\section*{Conventions and the parity bound}

A flash sector stores $k$ data bits together with $r$ parity bits, $n=k+r$ bits in all, and its code rate is $R=k/n$. An error is a stored bit that is read inverted, at a position unknown to the decoder. The code has to correct every pattern of at most $t$ errors. The working example is a 2-KiB sector of 2048 bytes of 8 bits, so that $k=16384$, with $t=72$ and a code built on the finite field $\mathrm{GF}(2^m)$ with $m=15$.

Take $m\ge2$, $N=2^m-1$ and $1\le t<N/2$. Let $\alpha$ be a primitive element of the field: the powers $\alpha^0,\dots,\alpha^{N-1}$ are distinct and $\alpha^N=1$. Write a word of $N$ bits as the polynomial $c(z)=\sum_i c_iz^i$. The primitive narrow-sense binary BCH code consists of the words that obey
\begin{equation}
c(\alpha^j)=0,\qquad j=1,\dots,2t. \label{eq:checks}
\end{equation}
Suppose that a codeword had $w$ ones, $1\le w\le2t$, and let $X_1,\dots,X_w$ be the powers of $\alpha$ that belong to their positions. The first $w$ conditions say that the matrix with entries $X_l^j$ sends the vector of ones to zero. Its Vandermonde determinant is, however,
\begin{equation}
\det\bigl(X_l^j\bigr)=\prod_l X_l\prod_{l<l'}(X_{l'}-X_l)\ne0 .
\end{equation}
No such codeword exists. The code is linear, so any two codewords differ in at least $2t+1$ places, and a word with at most $t$ errors is nearer to the stored codeword than to any other.

\begin{quote}
\textbf{Predict.} Each of the $2t$ conditions in \eqref{eq:checks} is an equation between field elements of $m$ bits. Do they cost $2mt$ parity bits?
\end{quote}

They cost at most half as many. In characteristic 2 a binary polynomial satisfies $c(\beta^2)=c(\beta)^2$, so the conditions with even $j$ follow from the $t$ conditions with odd $j$. A root $\alpha^j$ brings with it the roots whose exponents are $j,2j,4j,\dots$ modulo $N$. This set is the cyclotomic coset of $j$, and it has at most $m$ members because $2^m\equiv1$ modulo $N$. Let $g(z)$ be the product of the factors $z-\alpha^e$ over all distinct exponents $e$ in the cosets of $1,3,\dots,2t-1$. Squaring permutes its roots, so $g$ is binary, and the codewords are its multiples. Its degree $r$ is at most $mt$.

A data polynomial $d(z)$ of $k$ bits is encoded as
\begin{equation}
c(z)=z^rd(z)+\bigl[z^rd(z)\bmod g(z)\bigr],
\end{equation}
which is a multiple of $g$ with $r$ parity bits in its lowest places. If $k+r\le N$, it is a word of the full code whose top $N-n$ bits are zero and need not be stored. This shortened code keeps the distance of at least $2t+1$. Hence the condition
\begin{equation}
k+mt\le2^m-1 \label{eq:fit}
\end{equation}
is sufficient for protecting $k$ bits against $t$ errors, with
\begin{equation}
r\le mt,\qquad R\ge R_0=\frac{k}{k+mt}. \label{eq:rate}
\end{equation}
The length cannot be extended past $N$: the word $1+z^N$ would then satisfy \eqref{eq:checks}, and single errors at positions $0$ and $N$ could not be told apart.

For the example, $mt=1080$ bits, or 135 bytes. The sum $k+mt=17464$ is below $N=32767$, and $R_0=0.9382$.

\section*{Few and many errors in a fixed field}

\begin{quote}
\textbf{Predict.} Parity falls below $mt$ when a coset is short or two cosets coincide. Does this begin at $t$ of order $m$, of order $\sqrt N$ or of order $N$?
\end{quote}

Write an exponent as a string of $m$ binary digits. Doubling modulo $N$ rotates the string. Put $h=\lceil m/2\rceil$ and take an odd $j<2^h$. Its lowest digit is 1, and its leading run of zeros has at least $m-h\ge h-1$ digits. Any other run of zeros is enclosed by ones within the lowest $h$ digits and has at most $h-2$ digits. A rotation that gives an odd number below $2^h$ must put a run of at least $h-1$ zeros at the top and a one at the bottom, and the single run that qualifies is there already. None of the $m-1$ nontrivial rotations therefore gives $j$ again or another odd number below $2^h$. These cosets are distinct and have $m$ members each, so
\begin{equation}
r=mt\qquad\text{for}\quad t\le t_1=2^{h-1}. \label{eq:full}
\end{equation}
For odd $m=2h-1$ the equality ends at the next step. The new exponent at $t=t_1+1$ is $2^h+1$, and
\begin{equation}
(2^h+1)\,2^{h-1}=2^m+2^{h-1}\equiv2^{h-1}+1\pmod N
\end{equation}
places it in a coset that is already present. The crossover thus lies at $t_1=\sqrt{(N+1)/2}$. At the far end, $2t=N-1$, every nonzero exponent is a root, so $r=N-1$ and the ratio $r/(mt)$ has dropped from 1 to $2/m$.

For $m=15$ the crossover is $t_1=128$. The example lies below it, so its parity is $r=1080$ bits and its rate equals $R_0$. Shortening removes 15303 positions from the full code. Both $t=128$ and $t=129$ would need 1920 parity bits.

\section*{Dimensional analysis}

All parameters are counts, so SI units place no restriction on them. Bookkeeping units do: in $R_0$ the quantity $k$ is measured in bits, $t$ in errors and $m$ in bits per error. Three quantities with two independent units form one dimensionless group, the overhead $x$. In \eqref{eq:fit} the degree $m$ enters a second time, as the exponent that fixes the number of available positions, and this brings in a second group, the filling $f$:
\begin{equation}
x=\frac{mt}{k},\qquad f=\frac{k+mt}{2^m-1},\qquad R_0=\frac{1}{1+x},\qquad f\le1 .
\end{equation}
The example has $x=0.0659$ and $f=0.533$.

\begin{quote}
\textbf{Predict.} Double both $k$ and $t$. Does the guaranteed rate stay the same?
\end{quote}

At fixed $m$ the scaling $(k,t)\to(sk,st)$ leaves $x$ unchanged and multiplies $f$ by $s$. The guarantee is therefore invariant up to $s=1/f$, which is 1.88 in the example. Doubling exceeds this limit. It can be accommodated with $m=16$, and $R_0$ then falls to 0.9343.

\section*{Small and large overhead}

Two identities display the regimes of $R_0$ together with their remainders:
\begin{align}
R_0&=1-x+\frac{x^2}{1+x}, \label{eq:smallx}\\
R_0&=\frac1x-\frac1{x^2}+\frac{1}{x^2(1+x)}. \label{eq:largex}
\end{align}
For $x\ll1$, which means few errors or a long sector, \eqref{eq:smallx} says that each correctable error takes $m/k$ from the rate, with a leading correction $+x^2$ to the total. For $x\gg1$, which means many errors or a short sector, \eqref{eq:largex} gives $R_0\simeq k/(mt)$, with a leading relative correction $-k/(mt)$. The logarithmic slope
\begin{equation}
\frac{d\ln R_0}{d\ln x}=-\frac{x}{1+x}=-(1-R_0)
\end{equation}
runs from $0$ to $-1$. It is halfway between them at the crossover $x=1$, where $R_0=1/2$.

In the example $1-x=0.9341$ and $1-x+x^2=0.9384$, and these values bracket $R_0=0.9382$. One more correctable error lowers the rate by $km/[n(n+m)]=8.05 \times 10^{-4}$. At the given $m$ and $t$, the crossover would be reached by shrinking the data to $k=mt=1080$ bits.

\begin{quote}
\textbf{Predict.} Keep the sector and the field, and raise $t$. Which comes first, the crossover $x=1$ or the limit $f=1$?
\end{quote}

The sector has $k=2^{m-1}$, so \eqref{eq:fit} reads $mt\le k-1$, which for integers is the same as $x<1$. The guarantee ends just before the crossover. The largest $t$ that it admits is
\begin{equation}
t_{\max}=\left\lfloor\frac{2^m-1-k}{m}\right\rfloor=1092,
\end{equation}
while $x=1$ lies at $k/m=1092.3$. Every code admitted by \eqref{eq:fit} for this sector and field has a rate above $1/2$.

\section*{The smallest field}

Since $R_0$ decreases with $m$, the best guarantee comes from the smallest $m$ that satisfies \eqref{eq:fit}. Define a real number $\mu>0$ by
\begin{equation}
2^\mu=k+1+\mu t. \label{eq:mu}
\end{equation}
The difference of the two sides is convex in $\mu$, is negative at $\mu=0$ and grows without bound. There is thus one positive root, and the smallest admissible degree is $m=\lceil\mu\rceil$.

\begin{quote}
\textbf{Predict.} Which of $k$ and $t$ sets $\mu$ when the overhead is small, and which when it is large?
\end{quote}

Put $L=\log_2(k+1)$ and $\varepsilon=Lt/(k+1)$. Equation \eqref{eq:mu} becomes $\mu=L+\log_2(1+\varepsilon\mu/L)$. For $\varepsilon\ll1$, inserting $\mu\simeq L$ on the right gives
\begin{equation}
\mu=L+\frac{\varepsilon}{\ln2}+O(\varepsilon^2). \label{eq:musmall}
\end{equation}
Here the sector size sets the field. For $t\to\infty$ at fixed $k$, put $\ell=\log_2t$ and write \eqref{eq:mu} as $\mu=\ell+\log_2[\mu+(k+1)/t]$. The logarithm grows more slowly than $\mu$, so $\mu/\ell\to1$. One substitution gives $\ell+\log_2\ell$, and a second gives
\begin{equation}
\mu=\ell+\log_2\ell+\frac{\log_2\ell}{\ell\ln2}+O\!\left(\frac{\ln^2\ell}{\ell^2}\right).
\end{equation}
Here the allowance $mt$ for parity sets the smallest degree that satisfies the sufficient condition \eqref{eq:fit}. The regimes meet where the two contributions to \eqref{eq:mu} are equal, at $\mu t=k+1$. Apart from the rounding of $\mu$ and the added 1, this is again $x=1$.

The example has $\varepsilon=0.0615$. Equation \eqref{eq:musmall} gives 14.089, and the root of \eqref{eq:mu} is 14.087, so $m=15$ is the smallest choice. More generally, a sector of $k=2^a$ bits does not fit into a code with $m=a$ even before parity is added. It fits with $m=a+1$ when $(a+1)t<k$. With $t=72$, the field of the example serves up to $k=2^m-1-mt=31687$ bits.

\begin{quote}
\textbf{Predict.} Let $k\to\infty$, choosing the smallest field at each size. Does $R_0$ tend to 1?
\end{quote}

The answer depends on what is held fixed. At fixed $t$, $\varepsilon$ tends to zero and \eqref{eq:musmall} gives $m/\log_2k\to1$. Then $1-R_0\sim(t/k)\log_2k$, which vanishes. At a fixed density $\theta=t/k$ of correctable errors, \eqref{eq:mu} becomes
\begin{equation}
\mu=\log_2k+\log_2\!\left(1+\theta\mu+\frac1k\right).
\end{equation}
Again $m/\log_2k\to1$, but now $x=\theta m$ grows without bound and $R_0\sim1/(\theta\log_2k)$ tends to zero. The crossover $\theta\mu=1$ lies at
\begin{equation}
k_\times=\tfrac12\bigl(2^{1/\theta}-1\bigr).
\end{equation}
For the density of the example, $\theta=0.00439$, this is $\log_2k_\times=226.6$. These limits describe the lower bound $R_0$, whose equality with $R$ was proved for $t\le t_1$.

\section*{Comparison with the counting bound}

Around each of the $2^k$ codewords of any code that corrects $t$ errors lie $V$ words that differ from it in at most $t$ places. These sets are disjoint and are contained in the $2^n$ words of length $n$. This gives the Hamming bound, a necessary condition on the parity at that length:
\begin{equation}
r\ge r_H=\log_2V,\qquad V=\sum_{j=0}^{t}\binom nj .
\end{equation}

\begin{quote}
\textbf{Predict.} Naming one position takes $\log_2n$ bits. Is $r_H$ close to $t\log_2n$ when $t$ is large?
\end{quote}

Take $t\ll n$. The last term of $V$ is $(n^t/t!)\prod_{i=0}^{t-1}(1-i/n)$, and the logarithm of the product is $-t(t-1)/(2n)$ to first order. The preceding term is smaller by the factor $t/(n-t+1)$, which adds $t/n$ to $\ln V$ at the same order. Therefore
\begin{equation}
\ln V=t\ln n-\ln t!-\frac{t(t-3)}{2n}+O\!\left(\frac{t^3}{n^2}\right), \label{eq:lnV}
\end{equation}
and a code with $r=mt$ exceeds the bound by
\begin{equation}
mt-r_H=t\log_2\frac{2^m}{n}+\log_2t!+\frac{t(t-3)}{2n\ln2}+O\!\left(\frac{t^3}{n^2}\right). \label{eq:gap}
\end{equation}
The first term arises because $m$ bits can label $2^m$ positions, of which $n$ are stored. The second arises because $mt$ bits can hold an ordered list of $t$ positions, whereas an error pattern is an unordered set.

For the example the full sum gives $r_H=669.65$ bits and an excess of 410.35 bits. The three terms of \eqref{eq:gap} are 65.37, 344.77 and 0.21 bits. The first two terms cross where $(t!)^{1/t}=2^m/n$. The left side of this relation increases with $t$ and the right side decreases, and for the given $k$ and $m$ they cross between $t=3$ and $t=4$. Unused positions give the larger term below this crossover, and ordering gives the larger term above it.

For $1\ll t\ll n$, Stirling's formula turns \eqref{eq:lnV} into
\begin{equation}
\frac{r_H}{t}=\log_2\frac{en}{t}-\frac{\log_2(2\pi t)}{2t}+O\!\left(\frac tn\right)+O\!\left(\frac1{t^2}\right),
\end{equation}
where $e$ is the base of the natural logarithm. The leading term depends on the density $t/n$. For $t\le t_1$, \eqref{eq:full} and $n\le N$ give the BCH cost per error as $r/t=m\ge\log_2(n+1)$, a bound set by the length itself. In the example the two written terms give 9.30 bits per error, against 15 for the BCH code.

\section*{Small and large error probability}

Assume as a model that each stored bit is read wrongly with probability $p$, independently of the others. The decoder returns the codeword within $t$ places of the word read if there is one, and otherwise reports failure. It recovers the stored word when there are at most $t$ errors and does not recover it when there are more. The probability of losing the word is
\begin{equation}
P=\sum_{j=t+1}^{n}T_j,\qquad T_j=\binom nj p^j(1-p)^{n-j}.
\end{equation}
With $U_j=\binom{n-1}{j}p^j(1-p)^{n-1-j}$ and $U_n=0$, differentiation gives $dT_j/dp=n(U_{j-1}-U_j)$. The sum telescopes to $dP/dp=nU_t$, and since $P=0$ at $p=0$,
\begin{equation}
P=(t+1)\binom{n}{t+1}\int_0^p q^t(1-q)^{n-t-1}\,dq . \label{eq:P}
\end{equation}

\begin{quote}
\textbf{Predict.} As $p\to0$, $P$ is proportional to $p^{t+1}$. Does this power law hold until the mean number of errors $np$ approaches $t$?
\end{quote}

Expanding $(1-q)^{n-t-1}$ to first order and integrating gives
\begin{equation}
P=\binom{n}{t+1}p^{t+1}\left[1-\frac{(t+1)(n-t-1)}{t+2}\,p+O(n^2p^2)\right].
\end{equation}
The correction equals the leading term at
\begin{equation}
p_1=\frac{t+2}{(t+1)(n-t-1)},
\end{equation}
so for $t\ll n$ the power law ends when $np$ is of order 1.

The rise of $P$ towards 1 defines a second crossover. The derivative $dP/dp$ is a normalized density on $0\le p\le1$. By Euler's beta integral its first two moments are $(t+1)/(n+1)$ and $(t+1)(t+2)/[(n+1)(n+2)]$. Its mean $p_c$ and standard deviation $\Delta p$ therefore obey
\begin{equation}
p_c=\frac{t+1}{n+1},\qquad \frac{\Delta p}{p_c}=\sqrt{\frac{n-t}{(t+1)(n+2)}} . \label{eq:pc}
\end{equation}
For $1\ll t\ll n$ the relative width is $t^{-1/2}$ to leading order. When $r=mt$, the relation $1-R=mt/n$ ties this crossover to the parity cost:
\begin{equation}
p_c=\frac{1-R}{m}\,\frac{1+1/t}{1+1/n}.
\end{equation}
For large $t$ the fraction of the stored bits spent on parity is thus $mp_c$. The example has $p_1=5.83 \times 10^{-5}$, $p_c=0.00418$ and $\Delta p/p_c=0.117$.

On either side of $p_c$ a geometric series bounds the sum. The ratio $T_{j+1}/T_j=(n-j)p/[(j+1)(1-p)]$ decreases with $j$. Summing upwards from $j=t+1$, or downwards from $j=t$, gives
\begin{align}
T_{t+1}\le P&\le\frac{T_{t+1}}{1-\rho}, & \rho&=\frac{(n-t-1)p}{(t+2)(1-p)}<1, \label{eq:low}\\
T_t\le1-P&\le\frac{T_t}{1-\sigma}, & \sigma&=\frac{t(1-p)}{(n-t+1)p}<1. \label{eq:high}
\end{align}
Each line holds under the condition at its right, and $\rho$ or $\sigma$ is the leading relative correction to the single term.

The bit error probability $p$ is varied in the figure, which shows the probabilities of loss and of recovery at fixed $n=17464$ and $t=72$. The two curves cross near $p_c=0.00418$, and $P$ below this point and $1-P$ above it each fall by many orders of magnitude. The single term, $T_{t+1}$ below $p_c$ and $T_t$ above it, bounds the falling curve from below and follows it more closely the farther $p$ lies from the crossover.

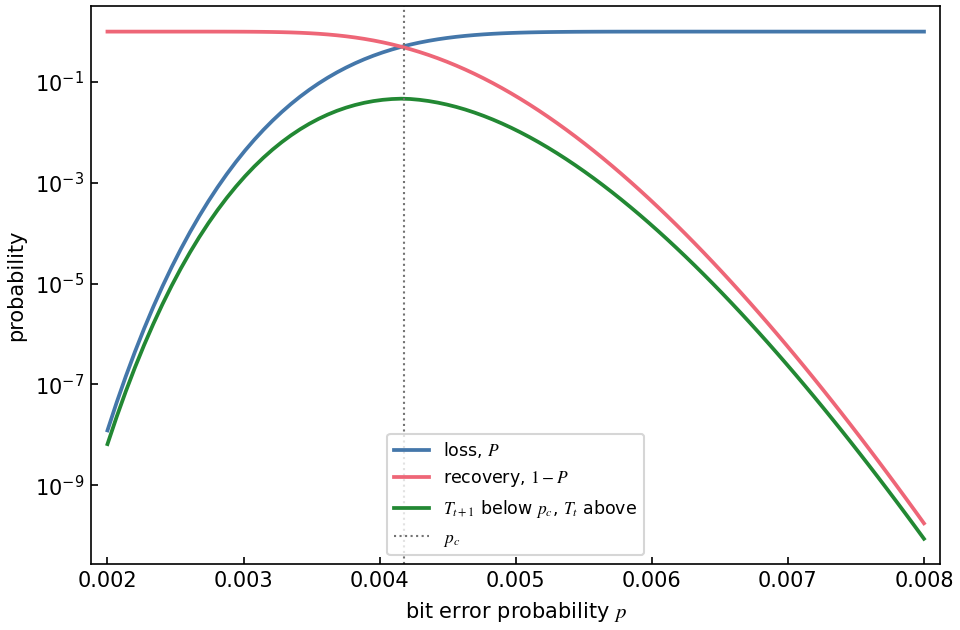

Take an assumed $p=0.002$, which lies between $p_1$ and $p_c$. The leading power alone gives 8.63 × 10⁶, which exceeds 1 and cannot be a probability. The bounds \eqref{eq:low} are $6.53 \times 10^{-9}$ and $1.24 \times 10^{-8}$, and \eqref{eq:P} gives $P=1.22 \times 10^{-8}$ for the model. At an assumed $p=0.008$, above $p_c$, the bounds \eqref{eq:high} on the probability of recovery are $8.65 \times 10^{-11}$ and $1.78 \times 10^{-10}$, and the direct sum is $1.75 \times 10^{-10}$.

\section*{One long word or several short ones}

Divide the sector into $b$ blocks of $k/b$ data bits, each with its own shortened code that corrects $t/b$ errors in the smallest admissible field.

\begin{quote}
\textbf{Predict.} The total number of correctable errors is unchanged. How do the parity and the probability of losing the sector change with $b$?
\end{quote}

For $b=1,2,4,8$ each block has a power of two as its data length and an overhead below 1, so its field degree is $m_b=m-\log_2b$. Each block also lies in the range of \eqref{eq:full}. The total parity is therefore $m_bt$, and every halving of the blocks saves $t$ bits per sector. Let $P_b$ be \eqref{eq:P} evaluated for length $(k+m_bt)/b$ and $t/b$ correctable errors. The blocks fail independently in the model, so at least one is lost with probability
\begin{equation}
Q=1-(1-P_b)^b .
\end{equation}
At the assumed $p=0.002$ the results are as follows.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$b$ & $m_b$ & $t/b$ & parity bits & rate & $Q$\\
\hline
1 & 15 & 72 & 1080 & 0.9382 & $1.22 \times 10^{-8}$\\
2 & 14 & 36 & 1008 & 0.9420 & $5.64 \times 10^{-5}$\\
4 & 13 & 18 & 936 & 0.9460 & $0.00629$\\
8 & 12 & 9 & 864 & 0.9499 & $0.0997$\\
\hline
\end{tabular}
\end{center}

The divided sector is lost as soon as one block holds more than $t/b$ errors, whereas the single word tolerates $t$ errors however they are distributed. At this $p$, each doubling of the block length costs 72 parity bits per sector and lowers $Q$. Going from eight blocks to one costs 216 bits and divides the model's probability of loss by $8.2 \times 10^{6}$.